# The $T^3\ln T$ heat capacity of a Fermi liquid from one relaxing mode per wave vector

## Premises

Consider spin-$\tfrac12$ fermions in three dimensions with mass $m$, density $n=k_F^3/3\pi^2$ and Fermi velocity $v_F=\hbar k_F/m$. The Fermi temperature is defined by $k_BT_F=\hbar v_Fk_F/2$. Free energies and heat capacities are per unit volume unless they refer to a single mode. We take $T\ll T_F$ and represent the gas without interaction by its linear heat capacity

$$C_0=\frac{\pi^2}{2}\,nk_B\frac{T}{T_F}.$$

The interaction is described by two dimensionless $l=0$ Landau parameters, both greater than $-1$. The parameter $F^s$ acts in the density channel, with weight $g_s=1$, and $F^a$ acts in the spin channel, with weight $g_a=3$. The corresponding scattering amplitudes and the Stoner factor are

$$A^\lambda=\frac{F^\lambda}{1+F^\lambda}\quad(\lambda=s,a),\qquad S=\frac{1}{1+F^a}=1-A^a .$$

Our premise for the thermal free energy of the interaction is the ring sum, which describes repeated scattering of a particle-hole pair with wave vector $q$ below a cutoff $q_c$:

$$\Phi=-\sum_\lambda g_\lambda\int_{q<q_c}\frac{d^3q}{(2\pi)^3}\int_0^\infty\frac{\hbar\,d\omega}{\pi}\,\frac{\delta_\lambda(q,\omega)}{e^{\hbar\omega/k_BT}-1},\qquad \delta_\lambda=-\arg\left[1+F^\lambda\chi(q,\omega)\right].\tag{1}$$

The parameters $F^\lambda$ and the function $\chi$ keep their zero-temperature values, and the added heat capacity is $-T\,\partial^2\Phi/\partial T^2$. Here $\chi$ is the Lindhard function for time dependence $e^{-i\omega t}$, normalized to 1 in the static long-wavelength limit. For $q\ll k_F$ it is a function of $s=\omega/v_Fq$, and for $0<s<1$

$$\chi=1-\frac s2\ln\frac{1+s}{1-s}+\frac{i\pi s}{2}=1+\frac{i\pi s}{2}-s^2+O(s^4).\tag{2}$$

Its static expansion in the wave vector is $\chi(q,0)=1-q^2/12k_F^2+\dots$

## The model

Let $-1<F^a<0$ and write $a=S-1=-A^a>0$. Drop the density channel, and keep in $\chi$ the first term in frequency and the first static term in $q$. Then

$$1+F^a\chi=\frac{1+q^2\xi^2}{S}\left(1-\frac{i\omega}{\gamma_q}\right),\qquad \gamma_q=\frac{2v_Fq}{\pi a}\,(1+q^2\xi^2),\qquad \xi^2=\frac{a}{12k_F^2}.\tag{3}$$

The model is defined by taking (3) at all frequencies and all $q<q_c$. The enhancement $1/(1+F^a\chi)$ of the spin response then has a single pole, at $\omega=-i\gamma_q$. Each wave vector and spin component thus carries one mode that relaxes at the rate $\gamma_q$. This mode is the paramagnon, and its phase is $\delta=\arctan(\omega/\gamma_q)$.

## One mode in closed form

For a mode of rate $\gamma$, put $\hbar\omega=2\pi k_BT\,t$ and $y=\hbar\gamma/2\pi k_BT$. Its free energy in (1) is $-k_BT\mu(y)$, where Binet's second formula for the gamma function gives

$$\mu(y)=2\int_0^\infty\frac{\arctan(t/y)}{e^{2\pi t}-1}\,dt=\ln\Gamma(y)-\left(y-\tfrac12\right)\ln y+y-\tfrac12\ln2\pi .$$

Since $y\propto1/T$, two temperature derivatives give the heat capacity $k_Bc(y)$ with $c=y^2\mu''(y)$. In terms of the digamma function $\psi$,

$$c(y)=y^2\psi'(y)-y-\frac12=4\int_0^\infty\frac{y^3}{(y^2+t^2)^2}\,\frac{t\,dt}{e^{2\pi t}-1}.\tag{4}$$

At high temperature, $y\to0$, this tends to $\tfrac12$. At low temperature we expand the integrand in $t/y$. The integrals of $t$ and $t^3$ against $1/(e^{2\pi t}-1)$ are $1/24$ and $1/240$, so

$$c(y)=\frac{1}{6y}-\frac{1}{30y^3}+O(y^{-5}).\tag{5}$$

One mode therefore contributes terms in $T$ and $T^3$ without a logarithm, and the same holds for any finite set of modes with positive rates. In the model the rates vanish as $\gamma_q\propto q$. The second term of (5) then produces the integral $\int q^2dq/q^3$, which is cut off at the wave vector where $y$ is of order one. This integral is the source of the logarithm.

## The sum over wave vectors

Introduce $x=q\xi$, $X=q_c\xi$ and $\tau=T/T_1$, with

$$k_BT_1=\frac{\hbar v_F}{\pi^2a\,\xi},\qquad\text{that is,}\qquad T_1=\frac{4\sqrt3}{\pi^2}\,\frac{T_F}{a^{3/2}} .$$

Then $y=x(1+x^2)/\tau$. The three spin components together have the heat capacity $(3k_B/2\pi^2\xi^3)J$, and the total heat capacity $C$ of the model obeys

$$\frac{C}{C_0}=1+\frac{54}{\tau}\,J,\qquad J=\int_0^Xx^2\,c\!\left(\frac{x(1+x^2)}{\tau}\right)dx .\tag{6}$$

We evaluate $J$ for $\tau\ll\min(1,X)$. The first term of (5), integrated over the whole range, gives $(\tau/12)\ln(1+X^2)$. The remainder is the integral of $x^2[c(y)-1/6y]$, which we split at a point $x_1$ with $\tau\ll x_1\ll\min(1,X)$.

**Outer part.** For $x>x_1$ we have $y\gg1$, and the second term of (5) applies. Partial fractions give, for small $x_1$,

$$-\frac{\tau^3}{30}\int_{x_1}^X\frac{dx}{x(1+x^2)^3}=-\frac{\tau^3}{30}\left[L(X)-\ln x_1\right],$$

$$L(X)=\ln\frac{X}{\sqrt{1+X^2}}+\frac{1}{2(1+X^2)}+\frac{1}{4(1+X^2)^2}-\frac34 .$$

**Inner part.** For $x<x_1$ we have $y=x/\tau$, which runs up to $Y=x_1/\tau\gg1$. Insert the integral form of (4) and integrate over $y$ first:

$$\int_0^Y\left[\frac{y^5}{(y^2+t^2)^2}-y\right]dy=-t^2\ln\frac{Y^2+t^2}{t^2}+\frac{t^2Y^2}{2(Y^2+t^2)}\simeq-2t^2\left(\ln\frac Yt-\frac14\right).$$

The remaining integral over $t$ makes the inner part $-(\tau^3/30)\left(\ln Y-\tfrac14-\ell\right)$, where

$$\ell=240\int_0^\infty\frac{t^3\ln t}{e^{2\pi t}-1}\,dt=\psi(4)+\frac{\zeta'(4)}{\zeta(4)}-\ln2\pi .$$

The closed form follows by differentiating $\int_0^\infty t^{p-1}dt/(e^{2\pi t}-1)=\Gamma(p)\zeta(p)/(2\pi)^p$ at $p=4$. Its value is $\ell=$ −0.6454.

The point $x_1$ cancels in the sum of the two parts, which leaves

$$J=\frac{\tau}{12}\ln(1+X^2)+\frac{\tau^3}{30}\left[\ln\tau+\frac14+\ell-L(X)\right]+o(\tau^3).$$

Define the effective mass $m^*$ by the linear term of the heat capacity, so that $m^*/m$ is the limit of $C/C_0$ as $T\to0$. Inserting $J$ and $T_1$ into (6) gives the low-temperature solution of the model:

$$\frac{C}{C_0}=\frac{m^*}{m}+\frac{3\pi^4}{80}\,a^3\left(\frac{T}{T_F}\right)^2\ln\frac{T}{T_0}+o(T^2),\tag{7}$$

$$\frac{m^*}{m}=1+\frac92\ln(1+X^2),\qquad T_0=T_1\,e^{L(X)-1/4-\ell},\qquad X^2=\frac{a\,q_c^2}{12k_F^2}.\tag{8}$$

The cutoff enters $m^*$ and $T_0$, but it does not enter the coefficient of the logarithm.

For each mode, $c/T$ is proportional to $y\,c(y)$, and by (4) this product increases with $y$. Hence $C/T$ of the model falls monotonically as the temperature rises. The minimum that the two displayed terms of (7) have at $T_0/\sqrt e$ is therefore a product of the truncation.

## The paramagnon limit

Let $S\to\infty$ at fixed $q_c/k_F$. Then $a/S\to1$, $X\to\infty$ and $L\to-\tfrac34$. Write $\delta C$ for the logarithmic term of the heat capacity and $T_{sf}$ for the limiting form of $T_0$. Equations (7) and (8) become

$$\frac{\delta C}{C_0}\simeq\frac{3\pi^4}{80}\,S^3\left(\frac{T}{T_F}\right)^2\ln\frac{T}{T_{sf}},\qquad T_{sf}=\frac{4\sqrt3}{\pi^2}\,e^{-1-\ell}\,\frac{T_F}{S^{3/2}},\tag{9}$$

$$\frac{m^*}{m}\simeq\frac92\ln S+1+\frac92\ln\frac{q_c^2}{12k_F^2}.\tag{10}$$

These hold for $T\ll T_{sf}$. The numerical factor in $T_{sf}$ is 0.492. The spin-fluctuation temperature $T_{sf}$ is independent of the cutoff, because the outer integral converges at $q\sim1/\xi$. Its power of $S$ has two sources: the slope of $\gamma_q$ is proportional to $1/S$, and $1/\xi$ is proportional to $S^{-1/2}$.

In the opposite case $X\ll1$, the cutoff ends the integral before the term $q^2\xi^2$ matters. Then $L\simeq\ln X$, and (8) gives

$$T_0\simeq\frac{2}{\pi^2}\,e^{-1/4-\ell}\,\frac{q_c}{k_F}\,\frac{T_F}{a},\qquad \frac{m^*}{m}\simeq1+\frac38\,a\,\frac{q_c^2}{k_F^2}.$$

At fixed cutoff, a scale $T_0$ proportional to $1/(S-1)$ thus belongs to the regime in which the mass grows linearly with $S$. Where the mass grows as $\tfrac92\ln S$, the scale is proportional to $S^{-3/2}$.

The curve of $T_0/T_F$ against $a=S-1$ steepens from slope $-1$ to slope $-3/2$ on logarithmic axes, as the figure shows for (8) with an assumed cutoff $q_c/k_F=$ 1. It follows the small-$X$ form at weak enhancement and joins the paramagnon scale $T_{sf}$ of (9) at strong enhancement. At $X=1$, where $a=$ 12, it already lies close to $T_{sf}$, and beyond this point the form in $1/(S-1)$ overestimates it by a growing factor.

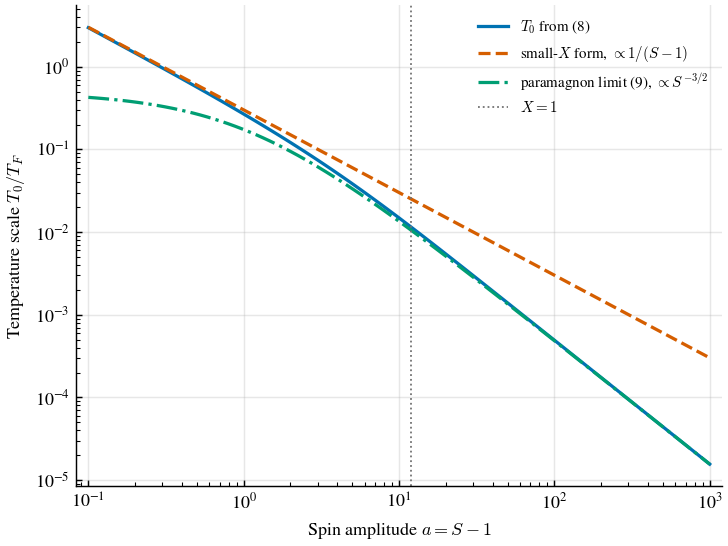

## The general statement for $l=0$ amplitudes

Now return to (1) with both channels, and use the full long-wavelength function $\chi(s)$ for all $q<q_c$. For one channel, (2) gives

$$\delta(s)=-\arctan\frac{\pi As/2}{1-As^2+O(s^4)}=\delta_1s+\delta_3s^3+O(s^5),$$

$$\delta_1=-\frac\pi2A,\qquad \delta_3=-\frac\pi2B(A),\qquad B(A)=A^2\left(1-\frac{\pi^2A}{12}\right).\tag{11}$$

At fixed $\omega$, change the variable from $q$ to $s$, with lower limit $s_c=\omega/v_Fq_c$. The imaginary part of $1+F\chi$ does not change sign, so $|\delta|\le\pi$ and the integral converges at large $s$. For $k_BT\ll\hbar v_Fq_c/\max(1,|A|)$ the Bose factor selects $s_c\ll1/\max(1,|A|)$, where

$$\int_0^{q_c}q^2\delta\,dq=\frac{\omega^3}{v_F^3}\int_{s_c}^\infty\frac{\delta(s)}{s^4}\,ds=\frac{\omega^3}{v_F^3}\left[\frac{\delta_1}{2s_c^2}+\delta_3\ln\frac1{s_c}+\text{const}+O(s_c^2)\right].$$

The first term is linear in $\omega$ and adds to the linear heat capacity. The constant adds a pure $T^3$ term. For the logarithmic term we use $\int_0^\infty u^3du/(e^u-1)=\pi^4/15$ and find the contribution

$$g\,\delta_3\,\frac{\pi(k_BT)^4}{30(\hbar v_F)^3}\,\ln\frac{k_BT}{\hbar v_Fq_c}$$

to $\Phi$, up to a pure $T^4$ term. The coefficient of $\ln T$ in the heat capacity is therefore

$$-\frac{2\pi}{5}\,g\,\delta_3\,k_B\left(\frac{k_BT}{\hbar v_F}\right)^3=\frac{\pi^2}{5}\,gB\,k_B\left(\frac{k_BT}{\hbar v_F}\right)^3 .$$

With $(k_BT/\hbar v_F)^3=(3\pi^2n/8)(T/T_F)^3$, the sum over the two channels is

$$\delta C=\frac{3\pi^4}{40}\,nk_B\left(\frac{T}{T_F}\right)^3\ln\frac{T}{T_0}\left[(A^s)^2\left(1-\frac{\pi^2A^s}{12}\right)+3(A^a)^2\left(1-\frac{\pi^2A^a}{12}\right)\right].\tag{12}$$

In (12), $T_0$ absorbs the pure $T^3$ terms, and it need not equal the model's value (8). Since $F>-1$ implies $A<1$, each nonzero amplitude makes a positive contribution to the bracket. Thus $\delta C$ is negative below $T_0$ for either sign of the interaction.

## Comparison with the model

With $A^a=-a$, the spin channel contributes $3a^2+\pi^2a^3/4$ to the bracket of (12). The cubic part, divided by $C_0$, gives the coefficient $(3\pi^4/80)a^3$ of (7). The one-mode model therefore reproduces the term cubic in the spin amplitude for every $S>1$. The quadratic term comes from the $-s^2$ in (2), which the model omits. The ratio of the general coefficient to that of the model is

$$R=1+\frac{12}{\pi^2a}+\frac{4B(A^s)}{\pi^2a^3}.\tag{13}$$

At fixed $A^s$ it tends to 1 as $S\to\infty$, so (12) has the same limiting coefficient as (9).

A second relaxation rate restores the quadratic term of the spin channel. Set $\xi=0$ and replace the frequency factor in (3) by $(1-i\omega/\gamma_+)/(1-i\omega/\gamma_-)$, with

$$\gamma_\pm=\frac{v_Fq}{r_\pm},\qquad r_\pm=\sqrt{\frac{\pi^2a^2}{16}+a}\pm\frac{\pi a}{4}.$$

The phase becomes $\arctan(r_+s)-\arctan(r_-s)$, and the heat capacity per wave vector and spin component is $k_B[c(y_+)-c(y_-)]$ with $y_\pm=\hbar\gamma_\pm/2\pi k_BT$. From $r_+-r_-=\pi a/2$ and $r_+r_-=a$ we obtain

$$\delta_1=\frac{\pi a}{2},\qquad \delta_3=-\frac{r_+^3-r_-^3}{3}=-\frac\pi2\,a^2\left(1+\frac{\pi^2a}{12}\right).$$

Both coefficients agree with (11), so two rates give the whole spin-channel coefficient in (12).

## A nearly ferromagnetic model metal

Take the assumed parameters $T_F=$ 10000 K, $S=$ 30 and $q_c/k_F=$ 1. All numbers below belong to this model system. They give $X=$ 1.55, $T_1=$ 44.9 K, $T_0=$ 31.4 K and $m^*/m=$ 6.529.

The table compares the full integral (6) with the logarithmic term of (7). The quantity $\Delta=C/C_0-m^*/m$ is the departure from a linear heat capacity.

| $T$ (K) | $C/C_0$ from (6) | $\Delta$ from (6) | $\Delta$ from (7) | Ratio of (6) to (7) for $\Delta$ |
|---|---|---|---|---|
| 0.5 | 6.5281 | −9.221 × 10⁻⁴ | −9.218 × 10⁻⁴ | 1.000 |
| 1 | 6.5259 | −0.003074 | −0.003070 | 1.002 |
| 2 | 6.5191 | −0.009866 | −0.009808 | 1.006 |
| 5 | 6.4867 | −0.04232 | −0.04090 | 1.035 |
| 10 | 6.4128 | −0.1162 | −0.1018 | 1.141 |

At the two lowest temperatures the closed form agrees with the integral to better than 1 percent. Between zero temperature and 10 K, $C/T$ falls by 1.78 percent.

The limit (9) gives $T_{sf}=$ 30.0 K, within 10 percent of $T_0$, whereas $T_F/S$ is 333 K. The leading term $\tfrac92\ln S$ of the mass is 15.3, and the constant in (10) lowers this to 5.12, against 6.53 from (8).

To compare the coefficients, write $\delta C/C_0=\beta\,T^2\ln(T/T_0)$ and take an assumed $F^s=$ 1 for the density channel.

| Source | $\beta\,T_F^2$ | $\beta$ (K$^{-2}$) |
|---|---|---|
| One-mode model (7) | $(3\pi^4/80)\,a^3$ | 8.91 × 10⁻⁴ |
| General statement (12) | $(3\pi^2/20)\,[B(A^s)+3B(A^a)]$ | 9.28 × 10⁻⁴ |
| Paramagnon limit (9) | $(3\pi^4/80)\,S^3$ | 9.86 × 10⁻⁴ |

The ratio (13) is $R=$ 1.042. The quadratic spin term contributes 0.0419 to it and the density channel 2.45 × 10⁻⁶. At this Stoner factor, one relaxing mode per wave vector and spin component accounts for 96.0 percent of the coefficient of $T^3\ln T$.